Site-blocking law for the suppression of silicon growth by phosphine or arsine

A silicon film grows from silane at the rate R₀. A dopant hydride, phosphine or arsine, is then added at the same temperature and the same silane pressure, and the rate becomes R. We derive R/R₀ for a surface on which the two gases compete for the same sites, find the dopant pressure that halves the rate, and evaluate both for a phosphine to silane ratio of 0.001 at 620 °C.

Premises and notation

The index S denotes silane, P the dopant hydride and v a vacant site; the index i stands for S or P. The derivation is the same for phosphine and for arsine, each with its own constants. T is the absolute temperature and k_B is Boltzmann's constant. A coverage θ is the probability that a given site is in the state named by its index.

A. The gas is ideal and has a Maxwell velocity distribution at the temperature T of the surface. The partial pressures p_S and p_P are those at the surface and are constant in time. The molecular masses are m_S and m_P.

B. The surface is a regular lattice of equivalent sites, σ per unit area, and growth reproduces this lattice. Each site is vacant, or holds one silane molecule, or holds one dopant molecule.

C. A molecule that strikes a vacant site sticks with probability s_i, and one that strikes an occupied site is reflected. An adsorbed molecule desorbs intact with the rate constant d_i = ν_i exp(−E_i/k_BT), where ν_i is the attempt frequency and E_i > 0 is the desorption energy. Neither s_i nor d_i depends on the state of the neighbouring sites.

D. A silane molecule needs n adjacent free sites to deposit its silicon atom: one on which it adsorbs, and n − 1 more that receive its fragments. Around each site there are g equivalent sets of n − 1 such neighbours, with g = 1 for n = 1. Each set that is wholly vacant lets the adsorbed molecule decompose with the rate constant k_r. The event adds one silicon atom to the film, the hydrogen leaves at once, and the n sites are vacant again. The film contains ρ silicon atoms per unit volume.

E. Decomposition is the rate-determining step: the state of the adsorbed layer is evaluated in the limit g k_r/d_S → 0. The dopant acts by occupying sites. It does not change k_r, g, σ or ρ, and its uptake into the film is left out of both the site balance and the film thickness.

Step 1. Rate at which a vacant site is filled

By premise A the number density of species i is p_i/k_BT. The velocity component u directed towards the surface has the normalised distribution (m_i/2πk_BT)^(1/2) exp(−m_i u²/2k_BT). Molecules with u > 0 reach the surface, each velocity class contributing its density times u. The flux is therefore

Φ_i = (p_i/k_BT) (m_i/2πk_BT)^(1/2) ∫₀^∞ u exp(−m_i u²/2k_BT) du.

The integral equals k_BT/m_i, so

Φ_i = p_i/(2π m_i k_BT)^(1/2).   (1)

One site has the area 1/σ and is struck Φ_i/σ times per unit time. By premise C a vacant site is thus filled by species i at the rate a_i p_i, where

a_i = s_i/[σ (2π m_i k_BT)^(1/2)].   (2)

Step 2. Coverages under competition

A site gains species i by adsorption when it is vacant, and loses it by desorption. Adsorbed silane is also lost by decomposition, at a rate of at most g k_r per molecule, but this term drops out against d_S in the limit of premise E. The balance for each species is

dθ_i/dt = a_i p_i θ_v − d_i θ_i.

In the steady state the left side is zero, which gives

θ_i = K_i p_i θ_v,   (3)

with the adsorption constant, of dimension 1/pressure,

K_i = a_i/d_i = s_i exp(E_i/k_BT)/[σ ν_i (2π m_i k_BT)^(1/2)].   (4)

Introduce the pure numbers x = K_S p_S and y = K_P p_P. The three states of premise B exhaust the possibilities, so θ_v + θ_S + θ_P = 1. Inserting (3) gives θ_v (1 + x + y) = 1, and hence

θ_v = 1/(1 + x + y),  θ_S = x/(1 + x + y),  θ_P = y/(1 + x + y).   (5)

This is the competitive Langmuir isotherm. The dopant enters the silane coverage through the common denominator.

Step 3. Probability of a reactive group of n sites

Premise D calls for the joint probability that one site holds silane and n − 1 specified neighbours are vacant. To obtain it, take a lattice of M sites. To a configuration with M_S adsorbed silane molecules and M_P adsorbed dopant molecules assign the weight

W = x^(M_S) y^(M_P).

Adsorption of silane on a particular vacant site occurs at the rate a_S p_S and leads to a configuration of weight Wx. The reverse step occurs at the rate d_S. Since x = a_S p_S/d_S,

W a_S p_S = (Wx) d_S,

so the forward and backward probability flows are equal. The same holds for the dopant with y in place of x. The weights therefore satisfy detailed balance and describe a steady state. Every configuration of nonzero weight can be reached from every other by desorption and adsorption, and a finite Markov chain with this property has a single steady state. The normalised weights are thus the steady-state probabilities.

In the sum of W over all configurations each site independently contributes 1, x or y, so the sum is

Z = (1 + x + y)^M.

Now fix one site as holding silane and n − 1 specified neighbours as vacant. The fixed sites contribute the factor x, and the other M − n sites contribute (1 + x + y)^(M−n). Division by Z gives the required probability,

w_n = x/(1 + x + y)^n = θ_S θ_v^(n−1).   (6)

The joint probability is the product of the single-site coverages, as a consequence of the independence of the sites in premise C.

Step 4. Growth rate

Each site is the centre of g groups, each group is reactive with probability w_n, and a reactive group reacts at the rate k_r. The number of silicon atoms deposited per unit area and time is therefore σ g k_r w_n. Each atom adds the volume 1/ρ, so the thickness grows at the rate

R = (σ g k_r/ρ) K_S p_S/(1 + K_S p_S + K_P p_P)^n.   (7)

By (5) this is proportional to p_S θ_v^n, the silane pressure times the probability that n adjacent sites are free. Setting p_P = 0 gives the rate without dopant,

R₀ = (σ g k_r/ρ) K_S p_S/(1 + K_S p_S)^n.   (8)

Step 5. The site-blocking law

Divide (7) by (8) at the same T and the same p_S. The factor σ g k_r/ρ cancels by premise E, and the numerator K_S p_S cancels because the temperature and the silane pressure are fixed. The result is

R/R₀ = [(1 + K_S p_S)/(1 + K_S p_S + K_P p_P)]^n.   (9)

It holds in the steady state under premises A to E: equivalent and independent sites, reversible adsorption of each hydride on one site, and a rate-determining decomposition that uses n sites.

Step 6. Consequences

(a) Form in terms of the dopant coverage. By (5), 1 − θ_P = (1 + x)/(1 + x + y), so

R/R₀ = (1 − θ_P)^n.   (10)

Without dopant the coverages are θ_S0 = x/(1 + x) and θ_v0 = 1/(1 + x). Comparison with (5) shows that the dopant multiplies each of them by 1 − θ_P. One of the n factors in (10) thus comes from the loss of adsorbed silane, and the other n − 1 come from the loss of vacant neighbours.

(b) Dependence on the dopant pressure. Define the pressure scale

p* = (1 + K_S p_S)/K_P.

Dividing the numerator and denominator inside the bracket of (9) by 1 + K_S p_S gives

R/R₀ = (1 + p_P/p*)^(−n).   (11)

The rate falls monotonically as p_P rises. To first order in p_P/p* the ratio is 1 − n p_P/p*, and for p_P/p* → ∞ it approaches (p*/p_P)^n. Logarithmic differentiation of (11) gives the reaction order in the dopant,

∂ ln R/∂ ln p_P = −n p_P/(p* + p_P) = −n θ_P,   (12)

which runs from 0 on a surface free of dopant to −n on a surface saturated with it.

(c) Pressure that halves the rate. Putting R/R₀ = 1/2 in (11) gives 1 + p_P/p* = 2^(1/n). The dopant pressure at half rate is therefore

p_half = (2^(1/n) − 1)(1 + K_S p_S)/K_P.   (13)

Divide by p_S and use (1 + x)/x = 1/θ_S0. In terms of the gas ratio r = p_P/p_S, the rate is halved at

r_half = (2^(1/n) − 1) K_S/(K_P θ_S0).   (14)

(d) Why a small dopant pressure suffices. Equation (3) gives θ_P/θ_S = r K_P/K_S, so the adsorbed layer is richer in dopant than the gas by the factor K_P/K_S. By (4) this factor is

K_P/K_S = (s_P ν_S/s_S ν_P) (m_S/m_P)^(1/2) exp[(E_P − E_S)/k_BT].   (15)

At fixed silane coverage θ_S0 and fixed prefactors, r_half therefore falls exponentially with the difference of the desorption energies. Since 2^(1/n) − 1 ≤ 1, equation (14) shows that a dopant with K_P θ_S0 ≫ K_S halves the rate at a partial pressure far below that of silane.

Step 7. Numerical illustration

The conditions are 620 °C, that is T = 893.15 K and k_BT = 0.0770 eV, a silane pressure of 20 Pa, and a phosphine to silane ratio r = 0.001. The phosphine pressure is then 0.0200 Pa. The molecular masses are m_S = 32 amu and m_P = 34 amu.

The following parameters are assumed, and the results are those of the model surface that they define:

• a square lattice with σ = 10¹⁵ cm⁻², on which n = 2 sites are needed, so that each of the g = 4 nearest neighbours can serve as the second site;
• a sticking probability s = 1 and an attempt frequency ν = 10¹³ s⁻¹ for both gases;
• desorption energies E_S = 1.5 eV and E_P = 2.2 eV;
• a decomposition rate constant k_r = 1 s⁻¹ and a film density ρ = 5 × 10²² cm⁻³.

Equation (2) and premise C give

a_S = 1560 Pa⁻¹ s⁻¹,  d_S = 3.44 × 10⁴ s⁻¹,
a_P = 1510 Pa⁻¹ s⁻¹,  d_P = 3.86 s⁻¹.

The ratio g k_r/d_S is 1.16 × 10⁻⁴, small compared with 1 as premise E requires. From (4),

K_S = 0.0454 Pa⁻¹,  K_P = 392 Pa⁻¹,  K_P/K_S = 8640,

so that x = 0.907 and y = 7.84.

Without phosphine the coverages are θ_S0 = 0.476 and θ_v0 = 0.524, and (8) gives R₀ = 0.200 nm/s. With phosphine, (5) gives

θ_P = 0.804,  θ_S = 0.0931,  θ_v = 0.103.

Phosphine thus holds more than half of the sites. The pressure scale is p* = 0.00486 Pa. By (13) and (14) the rate is halved at p_half = 0.00201 Pa, or r_half = 1.01 × 10⁻⁴, which lies below the ratio supplied. At the ratio supplied, the order in phosphine from (12) is −1.61, and the law (9) gives

R/R₀ = (1.907/9.751)² = 0.0383.

A phosphine to silane ratio of 0.001 at 620 °C therefore lowers the growth rate of the model film by a factor of 26.1, from 0.200 nm/s to R = 0.00763 nm/s.

The relative growth rate R/R₀ from (9) is plotted against the gas ratio r on logarithmic axes for n = 1, 2 and 3, at 620 °C and p_S = 20 Pa with K_S and K_P as above. Each curve stays near 1 at small r and bends over around r = p*/p_S = 2.43 × 10⁻⁴ towards a straight line of slope −n, as phosphine saturates the surface. The curve of the model surface, n = 2, crosses one half at r_half = 1.01 × 10⁻⁴, and the ratio supplied lies beyond the bend, where the suppression depends strongly on the number of sites needed.

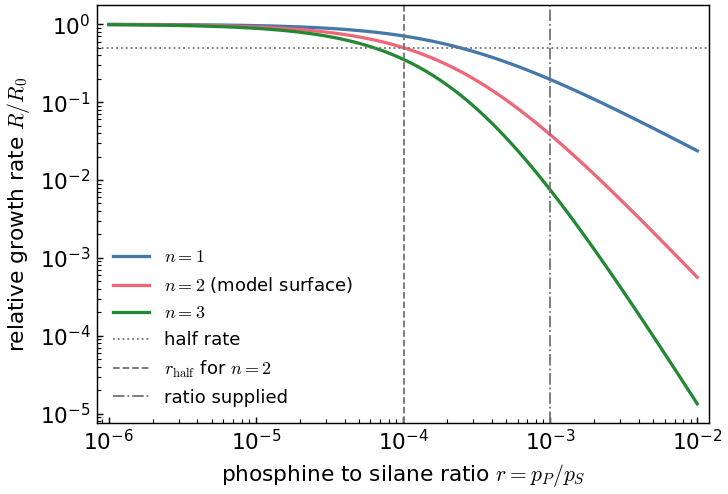

